# A correlation length hidden in the corners

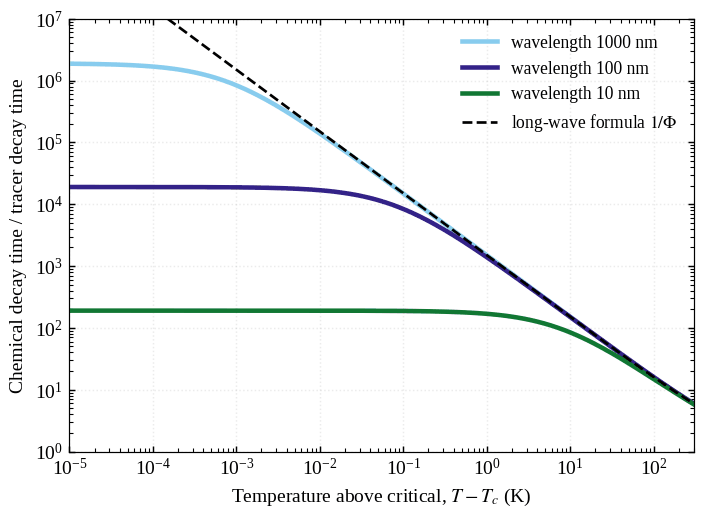

Fresh run: weak composition waves in a 50:50 alloy, mean-field exchange model, no coherency strain, $T_c = 1500$ K, lattice planes $d = 0.20$ nm apart. The vertical axis says how much longer a composition wave lives than a tracer wave of the same wavelength. The dashed line is $1/\Phi$, with $\Phi = 1 - T_c/T$.

On cooling, each curve follows the dashed line, then leaves it and goes flat. I laid a ruler along the green plateau and extended it to the right: it meets the dashed line near 8 K. Then the same for dark blue and light blue. The meeting point moves left by equal steps on the log axis, and each step is longer than the one decade by which the wavelength grows.

## What sets the corner?

My guess is that the neighbours blur the wave. Near $T_c$, random hopping is almost cancelled by drift, because B atoms lower their energy by moving towards other B atoms. But an atom feels the average composition of its neighbours, some of them on the adjacent planes. Averaging flattens the wave slightly, so the drift falls short of full cancellation. For wavenumber $k = 2\pi/\lambda$, the chemical decay rate divided by the tracer rate is then

$$r \approx \frac{(T-T_c) + T_c\,(kd)^2/3}{T}.$$

The corner should sit where the two terms in the numerator are equal. For $\lambda = 10$ nm:

- $kd = 2\pi \times 0.20/10 = 0.126$
- $(kd)^2/3 = 0.0053$
- $T - T_c = 1500 \times 0.0053 \approx 8$ K

That is where the ruler put it. There is a second check: with equal terms, the green curve itself should pass a factor of two below the dashed line at this temperature. It does.

## The length that isn't plotted

The plotted ratio is $1/r$, and it has a second meaning. A wave that decays slowly here has a weak restoring force, and a weak restoring force also permits large thermal fluctuations. In this model $1/r$ is exactly the strength of the equilibrium composition fluctuations at that wavelength, relative to a randomly mixed alloy. So each curve doubles as a diffuse-scattering intensity at fixed $k$, followed through temperature.

Rewritten that way, it takes the Ornstein–Zernike form:

$$\frac1r \approx \frac{1/\Phi}{1+k^2\xi^2}, \qquad \xi = d\,\sqrt{\frac{T_c}{3\,(T-T_c)}}.$$

Here $\xi$ is the correlation length, and the corner is the place where $k\xi = 1$. Each corner is therefore a measurement of it: at that temperature, $\xi = \lambda/2\pi$.

Green gives $\xi \approx 1.6$ nm at 8 K above critical. The dark blue corner marks the temperature at which $\xi$ has grown to 16 nm; read it with the ruler. The light blue one does the same for 160 nm. Three corners, three points on a curve of $\xi$ against temperature, and their spacing gives the exponent without any fit.

That exponent is the mean-field $1/2$. A real alloy with short-range interactions should cross over to about 0.63 close to its critical point, so there the corners would be spaced differently. Coherency strain would matter more: with a size mismatch like that of gold and platinum, I estimate that it adds about 0.12 to $r$ at $T_c$. The ratio would then stop near $1/0.12 \approx 8$, below all three plateaus.

Within the strain-free model, I can now get $\xi$ at temperatures where no curve has a corner. For 1 K above critical, scaling from green:

$$\xi \approx 1.6\ \text{nm} \times \sqrt{8/1} \approx 4.5\ \text{nm}.$$

A wave with its corner at 1 K would need $\lambda = 2\pi\xi \approx 28$ nm. Its plateau can be pencilled in already: go up from 1 K to the dashed line, then draw horizontally to the left.